# Why one error survives the coarse grid

An electron in a smooth spherical well is computed on a grid in a box 8 bohr wide. Its solver needs an approximate inverse of the kinetic energy plus a constant shift of about 3 Ry. One multigrid V-cycle supplies it: smooth, correct on coarser grids, smooth again. Follow one error, which alternates as drawn along one axis and is the lowest sine wave along any others.

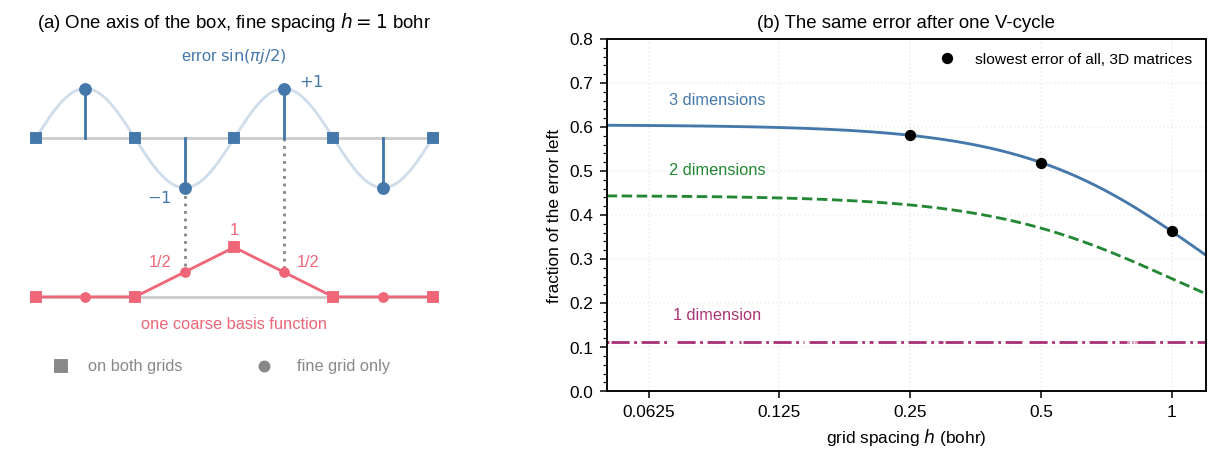

## Where the coarse grid is blind

1. **The blue squares all lie on the zero line.** The coarse points therefore never sample this error.

2. **The dotted lines join opposite blue values to equal red weights.** Their products cancel. The error is an eigenvector of the operator, so its residual has the same shape and cancels too. The coarse grid receives nothing and corrects nothing; only the two smoothings act.

## What smoothing can still remove

3. **The magenta line is flat.** Take the square root of its height: that is what one smoothing leaves. Each smoothing removes 2/3 of the ratio between the error's energy and the operator's diagonal element. In one dimension the two are equal at every spacing $h$, so $h$ drops out.

4. **At the left edge, more dimensions leave more error.** The diagonal counts all $d$ axes, but the error is rough along only one. On fine grids the ratio tends to $1/d$, and the fraction left to
$$\left(1-\frac{2}{3d}\right)^2.$$
Put in $d=2$ and $d=3$ and compare with the green and blue plateaus.

5. **Both upper curves fall to the right.** The shift adds equally to energy and diagonal, drawing their ratio towards 1. At $h=1$ bohr it exceeds the rough axis's $2/h^2=2$ Ry; on fine grids $2/h^2$ dwarfs it, hence the plateaus.

6. **The black points sit on the blue curve.** They come from the full three-dimensional matrices and mark the slowest of all errors. At these three spacings, then, the error that the coarse grid cannot see sets the pace of the whole cycle.